## Does the photon covariance between two pixels assume that the spot stands still?

**Question**

I send single-mode pseudothermal pulses at 633 nm, with a mean of 50 photons each, onto the boundary between two adjacent CMOS pixels. If each photon is independently counted in pixel $i$ with probability $p_i$, or in pixel $j$ with probability $p_j$, I get

$$\operatorname{Cov}(N_i,N_j)=p_ip_j\left[\operatorname{Var}(N)-\langle N\rangle\right],\qquad i\neq j .$$

My focused spot shifts a little from pulse to pulse. Where does the derivation assume that it doesn't, and how much does the shift change the covariance?

---

**Answer**

The formula assumes that $p_i$ and $p_j$ have the same values in every pulse. If they vary, the covariance gains the term $\langle N(N-1)\rangle\operatorname{Cov}(p_i,p_j)$. In the model below, with a spot centred on the boundary and an assumed rms shift of 200 nm, the first correction lowers your covariance by 4.9 %.

### Where the assumption enters

Let $N$ photons arrive in a pulse. Set $I_a=1$ if photon $a$ is counted in pixel $i$, and $J_a=1$ if it is counted in pixel $j$; otherwise they are zero. Then

$$N_iN_j=\sum_{a}I_aJ_a+\sum_{a\neq b}I_aJ_b .$$

One photon is counted in at most one pixel, so $I_aJ_a=0$. The second sum has $N(N-1)$ terms. For given probabilities the photons are independent, so each term averages to $p_ip_j$:

$$\langle N_iN_j\rangle_{N,p}=N(N-1)\,p_ip_j .$$

The next step averages over pulses. With fixed $p_i$ and $p_j$, the product $p_ip_j$ comes out of the average. Subtracting $\langle N_i\rangle\langle N_j\rangle=p_ip_j\langle N\rangle^2$ then leaves your formula, because $\langle N(N-1)\rangle-\langle N\rangle^2=\operatorname{Var}(N)-\langle N\rangle$. **Taking $p_ip_j$ out of the pulse average is where the spot has to stand still.**

### What replaces it

Now let the probabilities vary from pulse to pulse, under two premises:

- all photons of one pulse see the same $p_i$ and $p_j$;
- these values are statistically independent of $N$.

Write $\bar p_i=\langle p_i\rangle$ and $C_{ij}=\langle p_ip_j\rangle-\bar p_i\bar p_j$. The averages become

$$\langle N_iN_j\rangle=\langle N(N-1)\rangle\,(\bar p_i\bar p_j+C_{ij}),\qquad \langle N_i\rangle=\bar p_i\langle N\rangle ,$$

and therefore

$$\operatorname{Cov}(N_i,N_j)=\bar p_i\bar p_j\left[\operatorname{Var}(N)-\langle N\rangle\right]+\langle N(N-1)\rangle\,C_{ij}.$$

The first premise matters. If the spot position were drawn afresh and independently for each photon, the photons would stay independent with probabilities $\bar p_i$ and $\bar p_j$, and your formula would hold with these means.

For single-mode thermal statistics with mean $\mu$, $P(n)=\mu^n/(1+\mu)^{n+1}$. Summing $n(n-1)P(n)$ gives $\langle N(N-1)\rangle=2\mu^2$, so $\operatorname{Var}(N)-\langle N\rangle=\mu^2$ and

$$\operatorname{Cov}(N_i,N_j)=\mu^2\left(\bar p_i\bar p_j+2C_{ij}\right).$$

The relative correction is $2C_{ij}/(\bar p_i\bar p_j)$. It doesn't depend on $\mu$, so brighter pulses don't reduce it.

### The first correction for a small shift

Let the spot centre be $X=x_0+\delta$, where $\delta$ is Gaussian with mean zero and standard deviation $s$. Expanding the probabilities about $x_0$ gives

$$p_i-\bar p_i=p_i'\delta+\tfrac12p_i''(\delta^2-s^2)+\dots$$

and likewise for $j$. Since odd moments of $\delta$ vanish,

$$C_{ij}=p_i'(x_0)\,p_j'(x_0)\,s^2+O(s^4).$$

For the slopes, take pixels of pitch $a$, with pixel $i$ on $-a<x<0$ and pixel $j$ on $0<x<a$. The spot is a Gaussian beam whose intensity falls to $1/e^2$ at distance $w$ from its centre. A photon is counted, if at all, in the pixel whose surface it enters. Let $\eta$ be the share of light that falls within the pixel row times the probability that a photon entering a pixel is counted. The shift is along $x$, so $\eta$ is constant. Integrating the beam profile over each pixel gives

$$p_i(X)=\frac{\eta}{2}\left[\operatorname{erf}\frac{\sqrt2(a+X)}{w}-\operatorname{erf}\frac{\sqrt2X}{w}\right],$$

$$p_j(X)=\frac{\eta}{2}\left[\operatorname{erf}\frac{\sqrt2(a-X)}{w}+\operatorname{erf}\frac{\sqrt2X}{w}\right].$$

At the boundary, $x_0=0$, the two probabilities are equal and their slopes are opposite:

$$p_j'(0)=-p_i'(0)=\eta\sqrt{\frac2\pi}\,\frac{1-e^{-2a^2/w^2}}{w}.$$

A shift that feeds one pixel starves the other, so $C_{ij}$ is negative at this order. Dividing by $p_i(0)p_j(0)=\tfrac14\eta^2\operatorname{erf}^2(\sqrt2a/w)$ and doubling gives the relative correction

$$\boxed{\frac{2C_{ij}}{\bar p_i\bar p_j}\simeq-\frac{16}{\pi}\,\frac{s^2}{w^2}\left[\frac{1-e^{-2a^2/w^2}}{\operatorname{erf}(\sqrt2\,a/w)}\right]^2}$$

The factor $\eta$ has cancelled.

### How large it is for your pixels

You give no spot size or pitch, so I use a model. It has an assumed pitch of 3000 nm and a beam focused on the sensor surface with an assumed far-field half-angle $\theta=$ 0.1 rad, measured to the $1/e^2$ intensity. The paraxial Gaussian-beam relation $w=\lambda/(\pi\theta)$ then gives $w=$ 2015 nm.

The table compares the boxed first correction with $2C_{ij}/(\bar p_i\bar p_j)$ from the full Gaussian average over $\delta$. The three rms shifts are assumed.

| rms shift $s$ (nm) | first correction (%) | full average (%) |
|---:|---:|---:|
| 100 | −1.23 | −1.22 |
| 200 | −4.93 | −4.73 |
| 400 | −19.7 | −16.8 |

In all three rows the first correction overstates the reduction.

The gap between the first correction and the full average widens as the rms shift grows. Both are plotted against $s$ for a spot centred on the boundary, with the beam radius $w=$ 2015 nm and the pitch $a=$ 3000 nm held fixed.

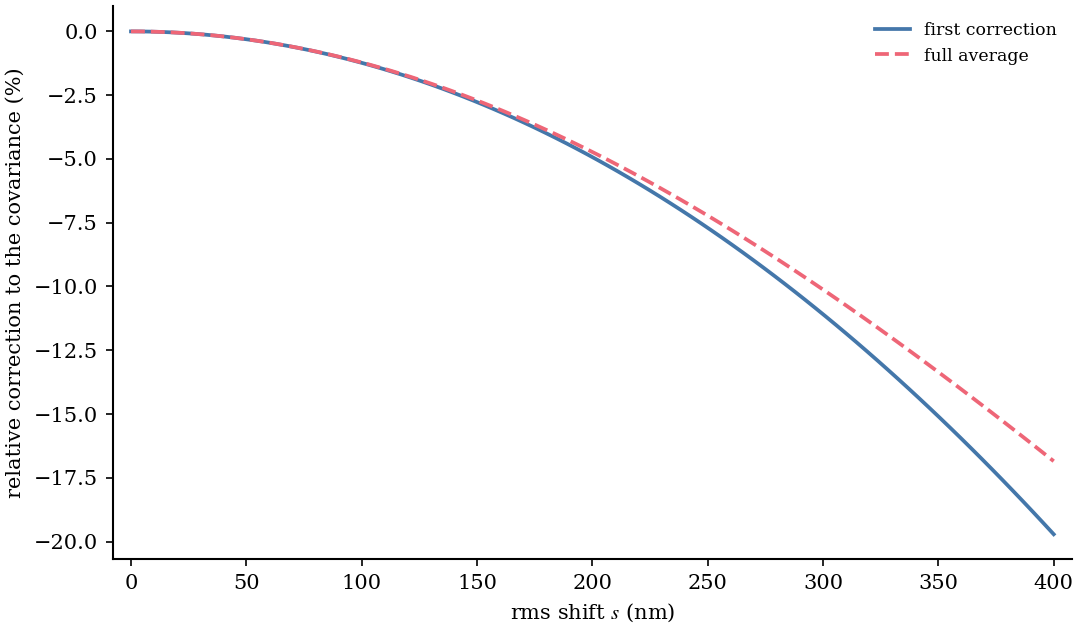

In counts, take an assumed $\eta=$ 0.6 and the shift of 200 nm. Your formula, evaluated with the mean probabilities, gives a covariance of 223. The first correction adds −11.0, and the full average adds −10.6. The total stays positive, so the bunching of the light still outweighs the motion of the spot.

### Two ways to deal with it

**Measure it with Poisson light.** For a Poisson source $\langle N(N-1)\rangle=\mu^2$, so the first term of the covariance vanishes and $\mu^2C_{ij}$ remains. Dividing each covariance by the product of the mean counts gives

$$\frac{\operatorname{Cov}(N_i,N_j)}{\langle N_i\rangle\langle N_j\rangle}=\begin{cases}\rho & \text{Poisson}\\ 1+2\rho & \text{single-mode thermal}\end{cases}\qquad \rho=\frac{C_{ij}}{\bar p_i\bar p_j}.$$

If both sources have the same beam profile and the same distribution of shifts, the Poisson run gives the $\rho$ that corrects the thermal run.

**Move the spot.** At a general position,

$$p_i'(x_0)=\eta\sqrt{\frac2\pi}\,\frac{e^{-2(a+x_0)^2/w^2}-e^{-2x_0^2/w^2}}{w}.$$

This vanishes at $x_0=-a/2$, the centre of pixel $i$. Centring the spot there removes the $s^2$ term of $C_{ij}$, and what remains is of order $s^4$.